# Block diagonalisation from the least-action principle

## Conventions and premises

$H$ is a Hermitian $n\times n$ matrix, the electronic Hamiltonian at fixed nuclei in an orthonormal basis. The first $p$ basis vectors form the block $P$ and the other $n-p$ form the block $Q$. A unitary eigenvector matrix $S$ gives $S^\dagger HS=\Lambda=\mathrm{diag}(\Lambda_P,\Lambda_Q)$, where the diagonal matrix $\Lambda_P$ holds the $p$ eigenvalues chosen as the states of interest. Write

$$S=\begin{pmatrix}A&G\\ C&D\end{pmatrix},\qquad B=\begin{pmatrix}A&0\\ 0&D\end{pmatrix},\qquad \Psi=\begin{pmatrix}A\\ C\end{pmatrix}.$$

Thus $B$ is the block-diagonal part of $S$, and the columns $\psi_j$ of $\Psi$ are the eigenvectors of interest, with eigenvalues $E_j$. The symbol $1$ also denotes a unit matrix of the required size, and $e_j$ is the $j$th basis vector. The norm is the Frobenius norm, $\|Z\|^2=\mathrm{Tr}\,Z^\dagger Z$. The square root of a positive definite matrix is its positive definite root.

Two premises are used.

- **(I)** No eigenvalue in $\Lambda_P$ equals one in $\Lambda_Q$. Degeneracy within either group is allowed.
- **(II)** $A$ is invertible. Equivalently, no nonzero combination of the states of interest is orthogonal to all basis vectors of $P$.

A unitary matrix $T$ is called *admissible* if $T^\dagger HT=\mathrm{diag}(H_P,H_Q)$, where $H_P$ has the eigenvalues $\Lambda_P$ and $H_Q$ has the eigenvalues $\Lambda_Q$. The *least-action principle* selects the admissible $T$ with the smallest $\|T-1\|$.

## Problem 1. The admissible transformations

(a) Show that $T$ is admissible if and only if $T=SF$ with a block-diagonal unitary matrix $F=\mathrm{diag}(F_P,F_Q)$.

(b) Show that $B$ is invertible.

### Solution

(a) If $T=SF$ with such an $F$, then $T^\dagger HT=F^\dagger\Lambda F$. Its diagonal blocks are $F_P^\dagger\Lambda_PF_P$ and $F_Q^\dagger\Lambda_QF_Q$, and its other blocks vanish, so $T$ is admissible.

Conversely, let $T$ be admissible and define the unitary matrix $F=S^\dagger T$. Then $\Lambda F=F\,\mathrm{diag}(H_P,H_Q)$, and the lower left block of this equation reads

$$\Lambda_QF_{QP}=F_{QP}H_P .$$

Apply both sides to an eigenvector $z$ of $H_P$ with eigenvalue $E_j$. This gives $(\Lambda_Q-E_j)F_{QP}z=0$. By premise (I), $\Lambda_Q-E_j$ is invertible, so $F_{QP}z=0$. The eigenvectors of $H_P$ span the block $P$, hence $F_{QP}=0$. Exchanging $P$ and $Q$ gives $F_{PQ}=0$.

(b) The upper right block of $S^\dagger S=1$ is

$$A^\dagger G+C^\dagger D=0. \tag{1}$$

Suppose $Dz=0$. Then (1) gives $A^\dagger Gz=0$, and premise (II) gives $Gz=0$. The last $n-p$ columns of $S$ are linearly independent, so $z=0$. Therefore $D$ is invertible, and with it $B$.

## Problem 2. The minimum

(a) Minimise $\|T-1\|$ over the admissible matrices and show that the minimiser is unique.

(b) Show that an admissible $T$ is the minimiser if and only if its diagonal blocks are Hermitian and positive definite.

### Solution

(a) For a unitary $T=SF$,

$$\|T-1\|^2=2n-2\,\mathrm{Re}\,\mathrm{Tr}(SF).$$

The matrix $(S-B)F$ has vanishing diagonal blocks, so $\mathrm{Tr}(SF)=\mathrm{Tr}(BF)$. Take the singular value decomposition of each block of $B$ and combine the two as $B=U\Sigma V^\dagger$. Here $U$ and $V$ are block-diagonal and unitary, and $\Sigma$ is diagonal with entries $\sigma_j$, which are positive by Problem 1(b).

As $F$ runs through the block-diagonal unitary matrices, so does $W=V^\dagger FU$, and

$$\mathrm{Tr}(BF)=\mathrm{Tr}(\Sigma W)=\sum_j\sigma_jW_{jj}.$$

Each column of $W$ has unit length, so $\|(W-1)e_j\|^2=2-2\,\mathrm{Re}\,W_{jj}$. Substitution gives

$$\|T-1\|^2=2\sum_j(1-\sigma_j)+\sum_j\sigma_j\,\|(W-1)e_j\|^2 . \tag{2}$$

The first sum does not depend on $F$. The second is non-negative and, because every $\sigma_j$ is positive, vanishes if and only if $W=1$. The unique minimiser therefore has $F=VU^\dagger$. Since $(BB^\dagger)^{-1/2}=U\Sigma^{-1}U^\dagger$ and $B^\dagger=V\Sigma U^\dagger$, this equals $B^\dagger(BB^\dagger)^{-1/2}$, and

$$\boxed{T=SB^\dagger(BB^\dagger)^{-1/2}} \tag{3}$$

(b) The block-diagonal part of $T=SF$ is $BF$. For the minimiser it equals $(BB^\dagger)^{1/2}$, which is Hermitian and positive definite.

Conversely, let $BF$ be Hermitian and positive definite. Then $(BF)^2=BF(BF)^\dagger=BB^\dagger$. The positive definite root is unique, so $BF=(BB^\dagger)^{1/2}$. It follows that $F=B^{-1}(BB^\dagger)^{1/2}=B^\dagger(BB^\dagger)^{-1/2}$, which is the $F$ of (3).

From here on $T$ denotes the matrix (3).

## Problem 3. What the transformation depends on

(a) Show that $T$ is unchanged when the eigenvectors are given new phases or are mixed unitarily within each group.

(b) Express the whole of $T$ through the eigenvectors of interest.

(c) Find the block $H_P$.

### Solution

(a) Such a change is $S\to SZ$ with a block-diagonal unitary $Z$. It sends $B$ to $BZ$, so that

$$SB^\dagger\to SZZ^\dagger B^\dagger=SB^\dagger,\qquad BB^\dagger\to BZZ^\dagger B^\dagger=BB^\dagger .$$

Both factors of (3) are unchanged. The argument does not require $Z$ to commute with $\Lambda$, so any orthonormal basis of the space spanned by the states of interest can replace the $\psi_j$.

(b) Define $X=CA^{-1}$. Equation (1) gives $GD^{-1}=-X^\dagger$, and hence

$$S=\begin{pmatrix}1&-X^\dagger\\ X&1\end{pmatrix}B .$$

The diagonal blocks of $S^\dagger S=1$ now read $A^\dagger(1+X^\dagger X)A=1$ and $D^\dagger(1+XX^\dagger)D=1$. They are equivalent to

$$AA^\dagger=(1+X^\dagger X)^{-1},\qquad DD^\dagger=(1+XX^\dagger)^{-1}.$$

Inserting these in (3), with $BB^\dagger(BB^\dagger)^{-1/2}=(BB^\dagger)^{1/2}$, gives

$$T=\begin{pmatrix}1&-X^\dagger\\ X&1\end{pmatrix}\begin{pmatrix}(1+X^\dagger X)^{-1/2}&0\\ 0&(1+XX^\dagger)^{-1/2}\end{pmatrix}. \tag{4}$$

The matrix $X$ is built from $\Psi$, so the eigenvectors of the group $Q$ are not needed.

(c) The upper block of $F$ is $F_P=A^\dagger(AA^\dagger)^{-1/2}$. The first $p$ columns of $T$ form the matrix

$$Y=\Psi F_P=\Psi A^\dagger(AA^\dagger)^{-1/2}, \tag{5}$$

and $\Psi^\dagger H\Psi=\Lambda_P$ gives

$$H_P=Y^\dagger HY=(AA^\dagger)^{-1/2}A\Lambda_PA^\dagger(AA^\dagger)^{-1/2}. \tag{6}$$

This block is determined by the $p$ energies of interest and the $p\times p$ matrix $A$.

## Problem 4. Behaviour at an intersection

Let $H$ depend smoothly (with derivatives of every order) on nuclear coordinates, in a region where (I) and (II) hold. Take the electronic basis functions to be independent of these coordinates, and let $\partial$ be the derivative along one of them. Since $\partial(T\xi)=T(\partial+T^\dagger\partial T)\xi$ for a vector $\xi$ of nuclear amplitudes, the derivative couplings in the new basis are the elements of $T^\dagger\partial T$.

Show that $T$, $H_P$ and these couplings are smooth even where two states of interest are degenerate. Locate the divergence that the coupling between adiabatic states can have there.

### Solution

The projector on the states of interest is

$$\Pi=\Psi\Psi^\dagger=\frac{1}{2\pi i}\oint(\zeta-H)^{-1}\,d\zeta .$$

The contour runs anticlockwise around the eigenvalues $\Lambda_P$ and encloses none of $\Lambda_Q$. By (I) and the continuity of eigenvalues, one contour serves for a whole neighbourhood of any geometry. The integrand is smooth on it, so $\Pi$ is smooth, whether or not eigenvalues inside the contour coincide.

The blocks $\Pi_{PP}=AA^\dagger$ and $\Pi_{QP}=CA^\dagger$ give $X=\Pi_{QP}\Pi_{PP}^{-1}$, which is smooth by (II). The inverse square root is a smooth function of a positive definite matrix. By (4), $T$ is then smooth, and so are $H_P$ and $T^\dagger\partial T$. The block $K=Y^\dagger\partial Y$ of the latter is called the *residual coupling*.

For the adiabatic states, differentiate $H\psi_j=E_j\psi_j$ at a point without degeneracy and project on another eigenvector:

$$\psi_i^\dagger\partial\psi_j=\frac{\psi_i^\dagger(\partial H)\psi_j}{E_j-E_i}\qquad(i\ne j). \tag{7}$$

This can diverge as $E_j-E_i\to0$. From (5), $\Psi=YF_P^\dagger$, so

$$\Psi^\dagger\partial\Psi=F_PKF_P^\dagger+F_P\,\partial F_P^\dagger .$$

The first term has the norm of $K$ and stays bounded near the degeneracy. Any divergence therefore lies in the second term, which comes from the mixing of the states of interest among themselves. The columns of $Y$ are free of it and are called *quasi-diabatic* states.

## Problem 5. Three levels in closed form

Let $n=3$, $p=2$, and let $H$ be real, with real eigenvectors:

$$H=\begin{pmatrix}h&v\\ v^\top&\Delta\end{pmatrix}.$$

Here $h$ is a symmetric $2\times2$ matrix and $v$ is a column with two elements. The third eigenvector, with eigenvalue $E_3$, is $r=\pm\psi_1\times\psi_2$. Call its first two elements $u=(u_1,u_2)^\top$ and its last element $c$. Choose the sign so that $c=|\det A|$, which is positive by (II).

Find (a) $T$ and $\|T-1\|$, (b) $H_P$, and (c) the residual coupling.

### Solution

(a) Here $G=u$ and $D=c$. The blocks of $SS^\top=1$ give $AA^\top=1-uu^\top$ and $CA^\top=-c\,u^\top$, and normalisation gives $u^\top u=1-c^2$. The matrix $AA^\top$ has the eigenvalue $c^2$ along $u$ and the eigenvalue $1$ perpendicular to $u$. Its root is therefore

$$M=(AA^\top)^{1/2}=1-\frac{uu^\top}{1+c},\qquad Mu=c\,u .$$

By (5), the upper block of $Y$ is $M$ and its last row is $-c\,u^\top M^{-1}=-u^\top$. By (3), the third column of $T$ is $r$. Thus

$$T=\begin{pmatrix}M&u\\ -u^\top&c\end{pmatrix},\qquad \|T-1\|^2=4(1-c), \tag{8}$$

where the norm follows from $\mathrm{Tr}\,T=1+2c$. This agrees with (2), since the singular values of $B$ are $1$, $c$ and $c$. With $c=\cos\theta$, $T$ is the rotation through $\theta$ that carries $e_3$ into $r$ about an axis perpendicular to both.

(b) Let $J$ be the $3\times2$ matrix with columns $e_1,e_2$, and put $w=r+e_3$. Then $Y=J-wu^\top/(1+c)$. From $Hr=E_3r$,

$$J^\top Hw=E_3u+v,\qquad w^\top Hw=(1+2c)E_3+\Delta .$$

In $Y^\top HY$ the terms in $uu^\top/(1+c)^2$ have the total coefficient $-2(1+c)E_3+(1+2c)E_3+\Delta=\Delta-E_3$. Hence

$$H_P=h-\frac{vu^\top+uv^\top}{1+c}-\frac{(E_3-\Delta)\,uu^\top}{(1+c)^2}. \tag{9}$$

(c) Since $Y$ is real with orthonormal columns $t_1,t_2$, the matrix $K$ is antisymmetric and is fixed by $K_{12}=t_1^\top\partial t_2$. For $u\neq0$ write $u=\sin\theta\,(\cos\chi,\sin\chi)^\top$ and introduce the orthonormal vectors

$$a=(\cos\theta\cos\chi,\ \cos\theta\sin\chi,\ -\sin\theta)^\top,\qquad b=(-\sin\chi,\ \cos\chi,\ 0)^\top .$$

Equation (8) gives $t_1=a\cos\chi-b\sin\chi$ and $t_2=a\sin\chi+b\cos\chi$. Differentiation yields $K_{12}=\partial\chi+a^\top\partial b$, with $a^\top\partial b=-\cos\theta\,\partial\chi$. Using $u_1\partial u_2-u_2\partial u_1=\sin^2\theta\,\partial\chi$,

$$K_{12}=(1-\cos\theta)\,\partial\chi=\frac{u_1\,\partial u_2-u_2\,\partial u_1}{1+c}. \tag{10}$$

At $u=0$, $\partial t_2$ lies along $e_3$ and $t_1=e_1$, so $K_{12}=0$ and the last form of (10) holds there too.

## Problem 6. A doublet and a remote singlet

A model point defect in a semiconductor has an orbital doublet at energy zero and a singlet at $\Delta>0$. They couple to a doubly degenerate vibration with dimensionless coordinates $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$:

$$H=\begin{pmatrix}\kappa x&-\kappa y&gx\\ -\kappa y&-\kappa x&gy\\ gx&gy&\Delta\end{pmatrix}. \tag{11}$$

Here $\kappa>0$ is the Jahn–Teller constant and $g>0$ couples the doublet to the singlet. The elastic energy is taken to be a multiple of the unit matrix; it does not affect $T$ and is omitted. The two lowest states, $E_1\le E_2$, are those of interest.

(a) Verify (I) and (II) for $\kappa\rho<\Delta$.

(b) Find $H_P$ through second order in $\rho$.

(c) Compare the adiabatic and residual couplings near $\rho=0$. Can a further smooth rotation of $t_1,t_2$ remove the residual coupling?

### Solution

(a) Since $h^2=\kappa^2\rho^2$ and $\mathrm{Tr}\,h=0$, the eigenvalues of $h$ are $\pm\kappa\rho$. Cauchy's interlacing theorem for Hermitian matrices gives $E_2\le\kappa\rho$, and the variational principle gives $E_3\ge e_3^\top He_3=\Delta$. Thus $E_3-E_2\ge\Delta-\kappa\rho>0$, which is (I).

If $c$ vanished, $u$ would be an eigenvector of $h$ with eigenvalue $E_3>\kappa\rho$. No such eigenvalue exists, so (II) holds.

(b) The rows of $Hr=E_3r$ give

$$u=c\,(E_3-h)^{-1}v,\qquad E_3-\Delta=v^\top u/c .$$

Both $h$ and $v$ are of first order in $\rho$. Hence $c=1+O(\rho^2)$, $E_3=\Delta+O(\rho^2)$ and $u=v/\Delta+O(\rho^2)$. Equation (9) becomes $H_P=h-vv^\top/\Delta+O(\rho^3)$, that is,

$$H_P=\kappa\begin{pmatrix}x&-y\\ -y&-x\end{pmatrix}-\frac{g^2}{\Delta}\begin{pmatrix}x^2&xy\\ xy&y^2\end{pmatrix}+O(\rho^3). \tag{12}$$

The remote state thus adds a quadratic vibronic coupling to the doublet. The splitting is $E_2-E_1=2\kappa\rho+O(\rho^2)$, so the origin is a conical intersection.

(c) Define the vector fields $\mathbf K=t_1^\top\nabla t_2$ and $\mathbf d=\psi_1^\top\nabla\psi_2$ in the $(x,y)$ plane. Inserting $u=(g/\Delta)(x,y)^\top+O(\rho^2)$ in (10) gives

$$\mathbf K=\frac{g^2}{2\Delta^2}\,(-y,\ x)+O(\rho^2). \tag{13}$$

Choose the relative sign of the adiabatic vectors so that $\det A>0$. They are then a rotation of the quasi-diabatic ones,

$$\psi_1=t_1\cos\gamma+t_2\sin\gamma,\qquad \psi_2=-t_1\sin\gamma+t_2\cos\gamma ,$$

and differentiation gives $\mathbf d=\mathbf K-\nabla\gamma$.

The vector $(\cos\gamma,\sin\gamma)^\top$ is the lower eigenvector of $H_P$. The lower eigenvector of $h$ is $(\sin\frac{\varphi}{2},\cos\frac{\varphi}{2})^\top$, and $H_P/\rho$ differs from $h/\rho$ by $O(\rho)$. Therefore $\gamma=(\pi-\varphi)/2+O(\rho)$. The components along the direction of increasing $\varphi$, for which $\partial=\rho^{-1}\partial/\partial\varphi$, are

$$d_\varphi=\frac{1}{2\rho}+O(1),\qquad K_\varphi=\frac{g^2\rho}{2\Delta^2}+O(\rho^2). \tag{14}$$

The adiabatic coupling diverges at the intersection, whereas the residual coupling vanishes there. On a small circuit around the origin $\gamma$ changes by $-\pi$. The vectors $\psi_1$ and $\psi_2$ change sign, while $t_1$ and $t_2$, being functions of $\Pi$, return to their initial values.

A further smooth rotation of $t_1,t_2$ changes $\mathbf K$ by a gradient and leaves its curl unchanged. By (13), $\partial_xK_y-\partial_yK_x=g^2/\Delta^2$ at the origin. This is not zero, so no such rotation removes $\mathbf K$ throughout a neighbourhood of the intersection.

## Problem 7. Numerical application

For the model (11) take the assumed parameters $\Delta$ = 1 eV, $\kappa$ = 0.1 eV and $g$ = 0.3 eV, and the geometry $x$ = 0.6, $y$ = 0.8.

(a) Find the energies and the two eigenvectors of interest.

(b) Construct $T$ and $H_P$ from these two eigenvectors.

(c) Evaluate $d_\varphi$ and $K_\varphi$ at this geometry and at $\rho$ = 0.010 in the same direction.

### Solution

(a) Here $\rho$ = 1.0, so $\kappa\rho<\Delta$ and both premises hold. The secular equation of (11) is

$$(E-\Delta)(E^2-\kappa^2\rho^2)=g^2\left[E\rho^2+\kappa(x^3-3xy^2)\right].$$

Its roots are $E_1$ = -0.1748 eV, $E_2$ = 0.0979 eV and $E_3$ = 1.0770 eV.

Because $(E-h)(E+h)=E^2-\kappa^2\rho^2$, the eigenvector for a root $E$ is proportional to

$$\left(g\,[Ex+\kappa(x^2-y^2)],\ \ gy\,[E-2\kappa x],\ \ E^2-\kappa^2\rho^2\right)^\top .$$

Normalising, with signs such that $A_{11}>0$ and $\det A>0$, gives

$$\Psi=\begin{pmatrix}0.4759&-0.8655\\ 0.8446&0.4993\\ -0.2454&0.0399\end{pmatrix}.$$

The first two rows form $A$ and the last row is $C$.

(b) The cross product $\psi_1\times\psi_2$ gives $u_1$ = 0.1562, $u_2$ = 0.1935 and $c$ = 0.9686. By (8),

$$T=\begin{pmatrix}0.9876&-0.0154&0.1562\\ -0.0154&0.9810&0.1935\\ -0.1562&-0.1935&0.9686\end{pmatrix}.$$

This is a rotation through $\theta$ = 14.4°, with $\|T-1\|^2$ = 0.126. The eigenvector matrix $S=(\psi_1,\psi_2,r)$ is also admissible, but lies at the larger distance $\|S-1\|^2$ = 2.11. It contains the additional rotation of the two close states through $\gamma$ = 60.3°, obtained from $\cos\gamma=(A^\top M^{-1})_{11}$.

Equation (6), or equally (9), gives

$$H_P=\begin{pmatrix}0.0309&-0.1173\\ -0.1173&-0.1079\end{pmatrix}\ \mathrm{eV}.$$

The diagonal elements are the quasi-diabatic energies and the off-diagonal element is their potential coupling. The eigenvalues of $H_P$ are $E_1$ and $E_2$, and the remaining block of $T^\top HT$ is $H_Q=E_3$. For comparison, the expansion (12) cut after second order gives 0.0276 eV and -0.1176 eV on the diagonal and -0.1232 eV off it.

(c) The derivative along increasing $\varphi$ is $\partial H=-\sin\varphi\,\partial_xH+\cos\varphi\,\partial_yH$. Equation (7) gives $d_\varphi$ directly. Applied to the third eigenvector, it gives

$$\partial r=\sum_{j=1}^{2}\psi_j\,\frac{\psi_j^\top(\partial H)\,r}{E_3-E_j}.$$

The first two elements of this vector are $\partial u_1$ and $\partial u_2$, which yield $K_\varphi$ through (10). The model's couplings, all dimensionless, are:

| $\rho$ | $d_\varphi$ | $1/(2\rho)$ | $K_\varphi$ | $g^2\rho/(2\Delta^2)$ |
|---|---|---|---|---|
| 1.0 | 0.0908 | 0.500 | 0.0402 | 0.0450 |
| 0.010 | 49.4 | 50.0 | 4.50 × 10⁻⁴ | 4.50 × 10⁻⁴ |

At the inner point both couplings agree with the leading terms of (14) to within 2 percent. Between the outer and the inner point the adiabatic coupling grows and the residual coupling falls. The least-action transformation thus describes the two close states of the model by the smooth potential matrix $H_P$ and by a derivative coupling between them that vanishes at the conical intersection at $\rho=0$.

The two couplings move apart as the intersection is approached, $d_\varphi$ growing as $1/\rho$ and $K_\varphi$ falling in proportion to $\rho$. The figure shows both on logarithmic axes with the leading terms of (14), along the ray through $x$ = 0.6, $y$ = 0.8, for $\Delta$ = 1 eV, $\kappa$ = 0.1 eV and $g$ = 0.3 eV. At $\rho$ = 1.0 the adiabatic coupling has dropped far below $1/(2\rho)$, whereas the residual coupling lies only 11 percent below its leading term.

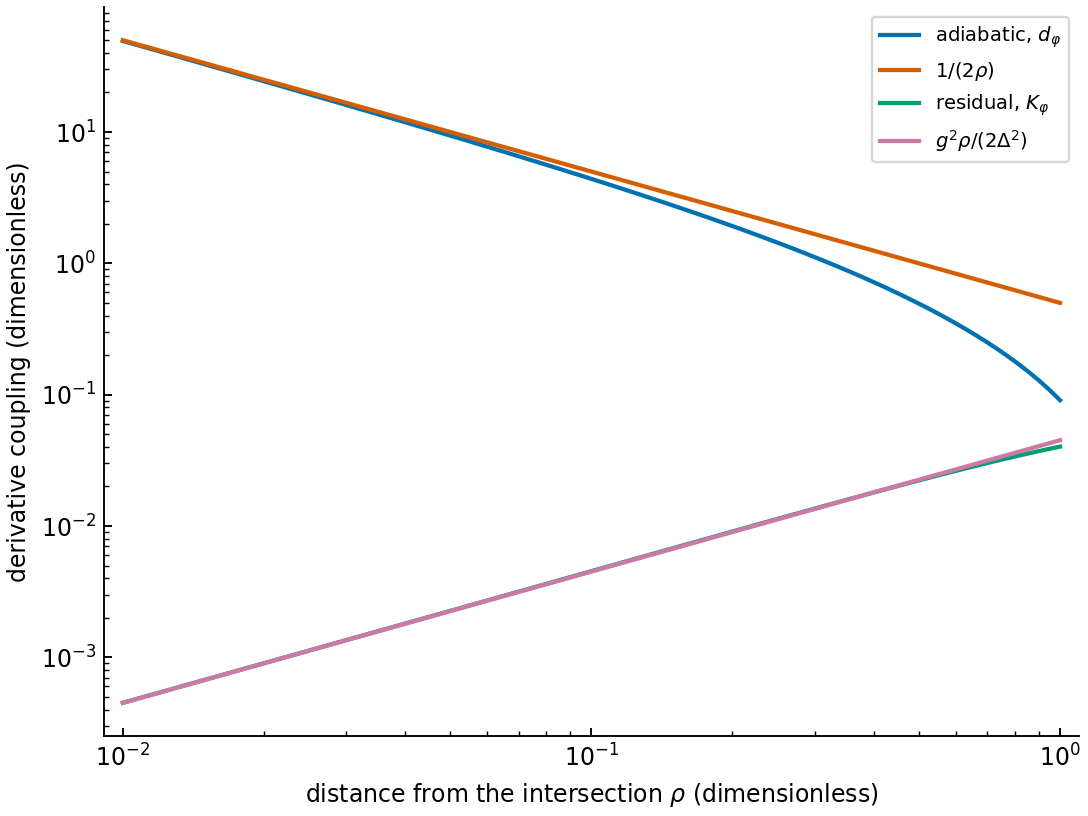

